# How does a funnelling film answer when you change the growth?

A model metal film with square surface sites grows at a temperature so low that adatoms make no thermally activated hops. Arriving atoms slide downhill before they stick: downward funnelling. Suppose you raise the flux, strengthen the funnelling or enlarge the surface. Does the film get rougher or smoother, and by how much?

## 1. The model

Let $F$ be the number of arrivals per surface site and second, $a^2$ the area of a site and $b$ the height of a layer. After time $t$ the film holds $\theta=Ft$ layers. The height $h(\mathbf x,t)$ is measured from its mean, and growth starts flat on a periodic square of side $L$.

**Smoothing.** Take the mean landing displacement as $-\lambda\nabla h$, with a funnelling length $\lambda$. Per unit area, $F/a^2$ atoms of volume $a^2b$ arrive each second. To first order in the displacement they carry the volume current $\mathbf j=-Fb\lambda\nabla h$. Volume conservation then gives the Edwards-Wilkinson equation

$$\partial_t h=\nu\nabla^2h+\eta,\qquad \nu=Fb\lambda .$$

**Noise.** The noise has zero mean and $\langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle=2D\,\delta^2(\mathbf x-\mathbf x')\,\delta(t-t')$. Independent Poisson arrivals give a site the height variance $b^2Ft$. The noise, averaged over a cell $a^2$ and integrated over time, gives $2Dt/a^2$. Hence $D=Fa^2b^2/2$. Randomness of the displacement itself is left out.

> **Pause.** Both $D$ and $\nu$ contain $F$. What happens to $D/\nu$ when the flux rises?

It stays put: $D/\nu=a^2b/(2\lambda)$.

## 2. From modes to a logarithm

Write $h=\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}$. Each mode relaxes at the rate $\nu q^2$ and is driven by noise of strength $2D/L^2$, so

$$\langle|h_{\mathbf q}|^2\rangle=\frac{2D}{L^2}\int_0^t e^{-2\nu q^2(t-s)}ds=\frac{D}{L^2\nu q^2}\left(1-e^{-2\nu q^2t}\right).$$

The squared roughness $W^2=\langle h^2\rangle$ is the sum over modes. Replace the sum by $L^2\int d^2q/(2\pi)^2$ over the ring $q_L<q<q_c$, with $q_L=2\pi/L$ and the short-wave cutoff $q_c=\pi/a$:

$$W^2=\frac{D}{2\pi\nu}\int_{q_L}^{q_c}\frac{dq}{q}\left(1-e^{-2\nu q^2t}\right).$$

> **Pause.** Substitute $u=2\nu q^2t$. Which factor appears in front?

Since $du/u$ is twice $dq/q$, the prefactor halves. With $x_c=2\nu q_c^2t$ and $x_L=2\nu q_L^2t$,

$$W^2=A\,[E(x_c)-E(x_L)],\qquad A=\frac{D}{4\pi\nu},\qquad E(x)=\int_0^x\frac{1-e^{-u}}{u}\,du .$$

For large $x$, $E(x)\to\ln x+\gamma$, where $\gamma$ is Euler's constant; for small $x$, $E(x)\to0$. Two regimes follow:

- **Growth**, $x_L\ll1\ll x_c$: $\;W^2\simeq\dfrac{D}{4\pi\nu}\left[\ln(2\nu q_c^2t)+\gamma\right]$.
- **Saturation**, $x_L\gg1$: $\;W^2\simeq\dfrac{D}{2\pi\nu}\ln\dfrac{q_cL}{2\pi}$.

The local exponents are $d\ln W/d\ln t\simeq1/\{2[\ln x_c+\gamma]\}$ during growth and $d\ln W/d\ln L=1/[2\ln(q_cL/2\pi)]$ at saturation. The first tends to zero as $t\to\infty$ with $L\to\infty$ taken first, the second as $L\to\infty$. Thus $\beta=\alpha=0$, although $W$ grows without bound in these limits.

## 3. The reference film

Assumed model parameters are $a=$ 0.25 nm, $b=$ 0.18 nm, $\lambda=$ 0.1 nm and $L=$ 1000 nm. The flux is 0.01 layers per second, and 100 layers are deposited.

Then $x_c=$ 568 and $x_L=$ 1.42 × 10⁻⁴, so the film is in the growth regime. The prefactor is $A/b^2=$ 0.138. Integration over the ring gives $W^2/b^2=$ 0.956, or $W=$ 0.978 layer heights. The local growth exponent is 0.0723.

## 4. Predict first, then calculate

Insert the model's $D$ and $\nu$:

$$A=\frac{a^2b}{8\pi\lambda},\qquad x_c=2b\lambda q_c^2\,\theta,\qquad x_L=2b\lambda q_L^2\,\theta .$$

Cover the answers below and decide each sign before you read on.

### Change 1: ten times the flux, same thickness

> **Predict:** rougher, smoother or equal?

**Equal.** The noise is ten times stronger, but so is the smoothing, and the growth time is ten times shorter. Neither $A$, $x_c$ nor $x_L$ contains $F$ at fixed $\theta$.

### Change 2: ten times the flux, same time

> **Predict:** does $W^2$ rise tenfold?

**It rises by a fixed step.** Now $\theta$ is ten times larger while $A$ is unchanged. The growth law gives

$$\Delta W^2\simeq A\ln10,$$

which is 0.318 in units of $b^2$. The roughness goes from 0.978 to 1.13 layer heights.

### Change 3: twice the funnelling length, same flux and thickness

> **Predict:** the prefactor falls, but the logarithm rises. Which one wins?

**The prefactor wins.** At fixed $D$ and $t$, each mode's variance is proportional to $(1-e^{-u})/u$ with $u=2\nu q^2t$. Its derivative, $[(1+u)e^{-u}-1]/u^2$, is negative because $e^u>1+u$ for $u>0$. Every mode therefore shrinks as $\nu$ grows. For the size, halve $A$ and double $x_c$:

$$\Delta W^2\simeq-\frac A2\left[\ln x_c+\gamma-\ln2\right].$$

This is −0.430 in units of $b^2$.

### Change 4: twice the side length

> **Predict:** does the answer depend on when you look?

**It does.** Doubling $L$ admits the waves between $q_L/2$ and $q_L$. During growth they have had little time to develop. Because $1-e^{-u}<u$ for $u>0$,

$$0<\Delta W^2=A\int_{x_L/4}^{x_L}\frac{1-e^{-u}}u\,du<\frac{3}{4}Ax_L .$$

At saturation the same waves are fully developed, and

$$\Delta W^2=A\ln4,$$

which is 0.192 in units of $b^2$.

> **Pause.** Doubling the time during growth adds $A\ln2$. Why does doubling the length at saturation add twice that?

The boundary between developed and undeveloped waves lies at $2\nu q^2t\sim1$, so its $q$ scales as $t^{-1/2}$. Doubling $t$ lowers it by a factor $\sqrt2$, whereas doubling $L$ halves the limit $q_L$. The logarithm turns the square into a factor of two.

## 5. Check your predictions

The last column integrates over the ring, without the growth approximation; the saturated row uses the limit $t\to\infty$.

| Change | Sign | $\Delta W^2/b^2$ |
|---|---|---|
| Tenfold flux, same thickness | none | zero |
| Tenfold flux, same time | + | 0.318 |
| Doubled $\lambda$, same thickness | − | −0.430 |
| Doubled $L$, during growth | + | 1.47 × 10⁻⁵ |
| Doubled $L$, at saturation | + | 0.192 |

## 6. One last prediction

You double $\lambda$ and then keep depositing until the film is as rough as the reference film. Let $L\to\infty$, so that saturation does not intervene. By what factor $m$ must the thickness exceed the reference thickness?

> **Predict:** is a factor of two enough?

Equal roughness requires

$$\frac A2\left[\ln(2x_c\,m)+\gamma\right]=A\left[\ln x_c+\gamma\right]
\quad\Rightarrow\quad m=\frac{x_c\,e^{\gamma}}{2}.$$

For the reference values $m=$ 506. The funnelling length acts on the prefactor, while thickness acts inside the logarithm; doubling the first therefore takes a large multiple of the second to undo here.

At what thickness does each doubling show, and when does the film with doubled $\lambda$ become as rough as the reference film? The plot follows $W^2/b^2$ for $a=$ 0.25 nm and $b=$ 0.18 nm, with $\lambda=$ 0.1 nm and $L=$ 1000 nm unless doubled; the horizontal line marks the roughness of the reference film at 100 layers. Doubling $L$ shows only as saturation approaches, whereas doubling $\lambda$ lowers the whole curve, which therefore meets the horizontal line only at a far greater thickness.

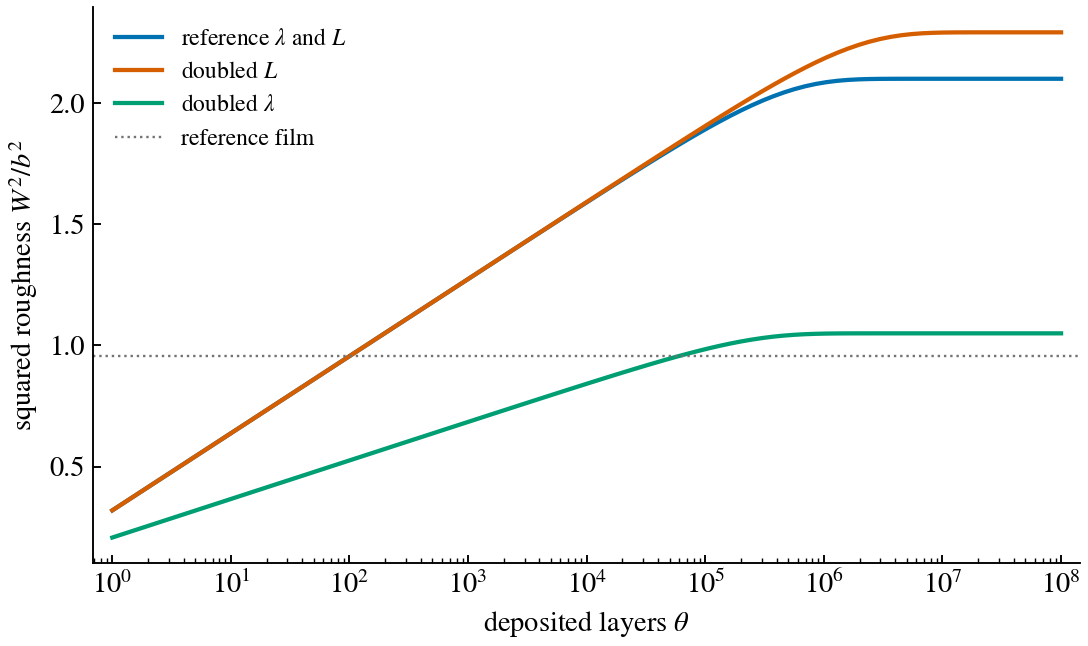

